# Body-potential lag during and after an erase ramp

## The string and its sign conventions

A vertical string has a polysilicon body, a drain at its end, and word lines around it. During erase the word lines stay at 0 V while the drain potential $V_D$ is ramped upward. The body has no contact of its own, so its potential $V_B$ rises because leakage from the drain charges it. The quantity to find is the lag

$$u = V_D - V_B ,$$

which is positive when the drain is above the body.

The model rests on four premises.

1. The body has a single potential $V_B$.
2. A constant capacitance $C$ connects the body to the word lines, and no capacitance connects it to the drain. The body charge is then $CV_B$.
3. The only current into the body is the leakage $I = I_0\,e^{u/v}$, counted positive from drain to body. The constants $I_0>0$ and $v>0$ are a current and a voltage.
4. During the ramp $dV_D/dt = S$ with constant $S>0$. After the ramp $V_D$ is constant.

Charge conservation gives $C\,dV_B/dt = I_0e^{u/v}$. Subtracting the body's rate from the drain's rate gives

$$\frac{du}{dt} = S - k\,e^{u/v},\qquad k=\frac{I_0}{C}. \tag{1}$$

**Result.** Let $a = I_0/(CS)=k/S$, and let $u_0$ be the lag at the start of the ramp. During the ramp, with $t$ counted from its start,

$$e^{-u/v} = a + \left(e^{-u_0/v}-a\right)e^{-St/v}. \tag{2}$$

After the ramp, with $t$ counted anew from its end and $u_1$ the lag at that moment,

$$u = -v\ln\!\left(e^{-u_1/v}+\frac{I_0t}{Cv}\right). \tag{3}$$

> **Predict.** At what lag does (1) stop changing during the ramp?

The rate vanishes when the leakage current equals $CS$, the current that raises the body as fast as the drain. This plateau lag is

$$u_* = v\ln\frac{CS}{I_0} = -v\ln a .$$

Below $u_*$ the lag grows, and above it the lag shrinks.

## First derivation: time as a function of lag

Equation (1) contains $u$ but not $t$ on its right-hand side. We can therefore ask how long the lag takes to pass from one value to another.

### The ramp

If $u_0=u_*$, the constant $u=u_*$ solves (1). Equation (2) agrees, because its bracket is then zero.

Now let $u_0\neq u_*$. The right-hand side of (1) is a smooth function of $u$, so two different solutions cannot meet. The lag therefore never reaches $u_*$ in finite time, and $S-ke^{u/v}$ keeps its sign. Dividing by it is allowed:

$$t=\int_{u_0}^{u}\frac{dx}{S-k\,e^{x/v}} .$$

> **Predict.** Which factor, applied to numerator and denominator, turns this into a logarithmic integral?

The factor is $e^{-x/v}$:

$$t=\int_{u_0}^{u}\frac{e^{-x/v}\,dx}{S\,e^{-x/v}-k}.$$

The derivative of the denominator is $-(S/v)e^{-x/v}$, which is $-S/v$ times the numerator. Hence

$$t=-\frac{v}{S}\Big[\ln\left|S\,e^{-x/v}-k\right|\Big]_{u_0}^{u}
=-\frac{v}{S}\ln\frac{e^{-u/v}-a}{e^{-u_0/v}-a}.$$

The last step divides both logarithm arguments by $S$. The absolute value signs can go because numerator and denominator have the same sign: the lag stays on one side of $u_*$.

Multiplying by $-S/v$ and exponentiating gives

$$e^{-u/v}-a=\left(e^{-u_0/v}-a\right)e^{-St/v},$$

which is (2).

### The hold after the ramp

> **Predict.** With the drain at rest, does the lag decay exponentially?

Set $S=0$ in (1). Then $du/dt=-ke^{u/v}$, which is never zero, and

$$t=-\frac1k\int_{u_1}^{u}e^{-x/v}dx=\frac{v}{k}\left(e^{-u/v}-e^{-u_1/v}\right).$$

Solving for the exponential gives

$$e^{-u/v}=e^{-u_1/v}+\frac{kt}{v}.$$

Taking the logarithm and inserting $k=I_0/C$ gives (3). The decay is logarithmic, because the current that removes the lag falls exponentially as the lag falls. This completes the first derivation.

## Second derivation: the body potential under a given waveform

This route starts again from charge conservation and leaves the lag aside until the end. The unknown is $V_B(t)$, and $V_D(t)$ is a prescribed function:

$$\frac{dV_B}{dt}=k\,e^{[V_D(t)-V_B]/v}.$$

> **Predict.** The two potentials share one exponent. How can they be put on opposite sides?

The exponential of a difference is a product, $e^{V_D/v}e^{-V_B/v}$. Multiplying by $e^{V_B/v}$ gives

$$e^{V_B/v}\,\frac{dV_B}{dt}=k\,e^{V_D(t)/v}.$$

The left-hand side is the time derivative of $v\,e^{V_B/v}$. Integration from 0 to $t$ gives

$$e^{V_B(t)/v}=e^{V_B(0)/v}+\frac{k}{v}\int_0^t e^{V_D(t')/v}\,dt'. \tag{4}$$

This holds for any continuous drain waveform. It remains to insert the two parts of the erase pulse.

### The ramp

Let $V_D(t)=V_D(0)+St$. The integral is

$$\int_0^t e^{V_D(t')/v}dt'=\frac{v}{S}\,e^{V_D(0)/v}\left(e^{St/v}-1\right),$$

and (4) becomes

$$e^{V_B(t)/v}=e^{V_B(0)/v}+a\,e^{V_D(0)/v}\left(e^{St/v}-1\right). \tag{5}$$

> **Predict.** What must (5) be multiplied by to bring back the lag?

Since $-u=V_B-V_D$, the factor is $e^{-V_D(t)/v}=e^{-V_D(0)/v}e^{-St/v}$. The first term on the right becomes $e^{-u_0/v}e^{-St/v}$, and the second becomes $a(1-e^{-St/v})$. Thus

$$e^{-u/v}=e^{-u_0/v}e^{-St/v}+a\left(1-e^{-St/v}\right).$$

Collecting the terms in $e^{-St/v}$ gives (2).

### The hold

Restart the clock at the end of the ramp, where the drain has the constant value $V_1$. The integral in (4) is now $t\,e^{V_1/v}$, so

$$e^{V_B(t)/v}=e^{V_B(0)/v}+\frac{kt}{v}\,e^{V_1/v}.$$

Multiplication by $e^{-V_1/v}$ gives $e^{-u/v}=e^{-u_1/v}+kt/v$, which is (3). This completes the second derivation.

## Worked string: an uncharged body

Let body and drain both start at 0 V. The body is uncharged and $u_0=0$. The drain ramps at 10 V per ms for 2 ms. The model string has an assumed body capacitance of 5 × 10⁻¹⁵ F, an assumed leakage prefactor $I_0$ of 10⁻¹⁶ A and an assumed voltage scale $v$ of 0.5 V. All values below belong to this model.

The current needed to keep pace with the ramp is $CS=$ 5.00 × 10⁻¹¹ A. It follows that $a=$ 2.00 × 10⁻⁶, and the plateau lag is $u_*=$ 6.56 V.

> **Predict.** Early in the ramp, which changes more, the body potential or the lag?

With both starting potentials zero, (5) reads

$$V_B=v\ln\left[1+a\left(e^{St/v}-1\right)\right].$$

While $a\,e^{St/v}\ll1$, the logarithm is close to zero: the body stays near 0 V and the lag follows the drain. Once $a\,e^{St/v}\gg1$, the logarithm tends to $\ln a+St/v$, and the body rises at the rate $S$, a distance $u_*$ below the drain.

| Ramp time (ms) | Drain (V) | Body (V) | Lag (V) |
|---:|---:|---:|---:|
| 0.2 | 2 | 5.36 × 10⁻⁵ | 2.00 |
| 0.5 | 5 | 0.0216 | 4.98 |
| 0.7 | 7 | 0.613 | 6.39 |
| 1 | 10 | 3.44 | 6.56 |
| 2 | 20 | 13.4 | 6.56 |

The two regimes meet where $St_c=u_*$, at $t_c=$ 0.656 ms.

> **Predict.** Is the lag at $t_c$ equal to $u_*$?

At that moment $e^{-St_c/v}=a$. Equation (2) with $u_0=0$ gives $e^{-u/v}=a+(1-a)a=a(2-a)$, so

$$u(t_c)=u_*-v\ln(2-a).$$

The lag is below its plateau by 0.347 V.

The lag first climbs with the drain, then bends near $t_c$ and levels off at $u_*$, while the body leaves 0 V and begins to rise parallel to the drain. The curves show the drain potential, the body potential and the lag against time in the first part of the ramp, with $S=$ 10 V per ms, $C=$ 5 × 10⁻¹⁵ F, $I_0=$ 10⁻¹⁶ A and $v=$ 0.5 V held fixed.

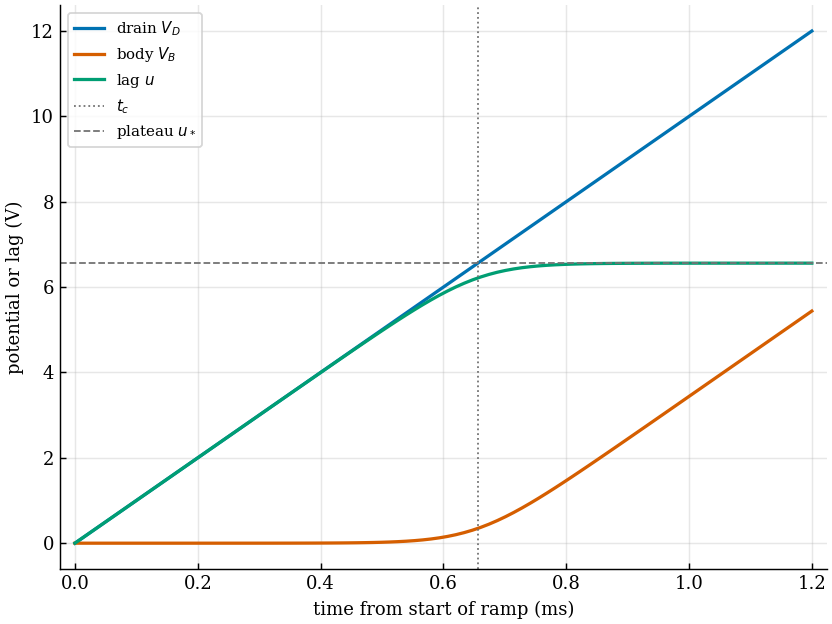

At the end of the ramp, the decaying term in (2) is 2.12 × 10⁻¹² times $a$. We may therefore start the hold from $e^{-u_1/v}=a$. Because $k/v=aS/v$, equation (3) becomes

$$u=u_*-v\ln\left(1+\frac{St}{v}\right). \tag{6}$$

The time scale of the hold is $v/S=$ 0.0500 ms, set by the ramp that came before it. The lag is 6.01 V after a hold of 0.1 ms and 5.04 V after 1 ms.

> **Predict.** How much longer must the hold be to remove another $v$ of lag?

By (6), the factor $1+St/v$ must grow by $e$. Equal steps of lag therefore cost times that grow geometrically.

## When does forward leakage dominate?

The law $I_0e^{u/v}$ still gives the current $I_0$ at $u=0$. To see what this does, compare it with a two-way law, $I_0(e^{u/v}-1)$, which vanishes at zero lag. Let $w$ be the lag under the two-way law, with the same start and the same drain waveform. The difference $\delta=w-u$ obeys

$$\frac{d\delta}{dt}=k-k\left(e^{w/v}-e^{u/v}\right),\qquad \delta(0)=0 .$$

> **Predict.** Can $\delta$ become negative?

Whenever $\delta=0$, its rate is $k>0$, so it cannot cross to negative values. For $\delta\ge0$ the bracket is not negative, so the rate is at most $k$. Therefore

$$0\le w-u\le \frac{I_0\,t_{\rm tot}}{C},$$

where $t_{\rm tot}$ is counted from the start of the ramp and includes the hold.

For the model string, the bound after the ramp and the 1 ms hold is 6.00 × 10⁻⁵ V. The forward-only law thus serves for this pulse even though the forward and reverse terms are equal at its start. At the end of the hold their ratio, $e^{u/v}$, is 2.38 × 10⁴.

The hold formula cannot be continued without end. Equation (3) reaches $u=0$ at

$$t_z=\frac{Cv}{I_0}\left(1-e^{-u_1/v}\right),$$

which is 25.0 s here, and then turns negative. Under the two-way law, zero lag is an equilibrium, so the lag approaches it from above. Equation (3) therefore belongs to times at which $e^{u/v}\gg1$.

## Two checks to try

**1. More leakage.** Multiply $I_0$ by ten and keep everything else. What happens to the plateau?

*Answer.* Since $u_*=v\ln(CS/I_0)$, the plateau falls by $v\ln 10$, which is 1.15 V for the model string.

**2. A capacitance to the drain.** Add a constant capacitance $C_D$ between drain and body. Does the plateau move?

*Answer.* The body charge is now $CV_B+C_D(V_B-V_D)$, and its rate of change is the leakage current. With $V_B=V_D-u$,

$$\frac{du}{dt}=\frac{CS-I_0e^{u/v}}{C+C_D}=\frac{C}{C+C_D}\left(S-k\,e^{u/v}\right).$$

The plateau stays at $u_*$. The whole evolution is slowed by one factor, so (2) and (3) hold with $t$ replaced by $Ct/(C+C_D)$, while $a$ and $k$ keep their definitions with $C$ alone.

## What each route assumes

Both derivations use the four premises: one body potential, a constant capacitance to fixed word lines, exponential leakage as the only current, and a constant ramp rate followed by a constant drain potential. They use the last two premises differently.

**The first route** needs a rate that depends on the lag alone, so $S$ must be constant within each part of the pulse. It divides by that rate, which is why the plateau start needs separate treatment and why uniqueness of solutions is used. The exponential law enters when the integral is evaluated. For another smooth leakage law $I(u)$, the same argument gives $t=\int du/[S-I(u)/C]$ wherever the denominator is nonzero.

**The second route** needs the exponential law from the outset, because that law splits into a drain factor and a body factor. It does not divide by the net rate, so the plateau start is no special case. The constant ramp rate enters when the integral in (4) is evaluated. For another continuous drain waveform, (4) remains valid and only that integral changes.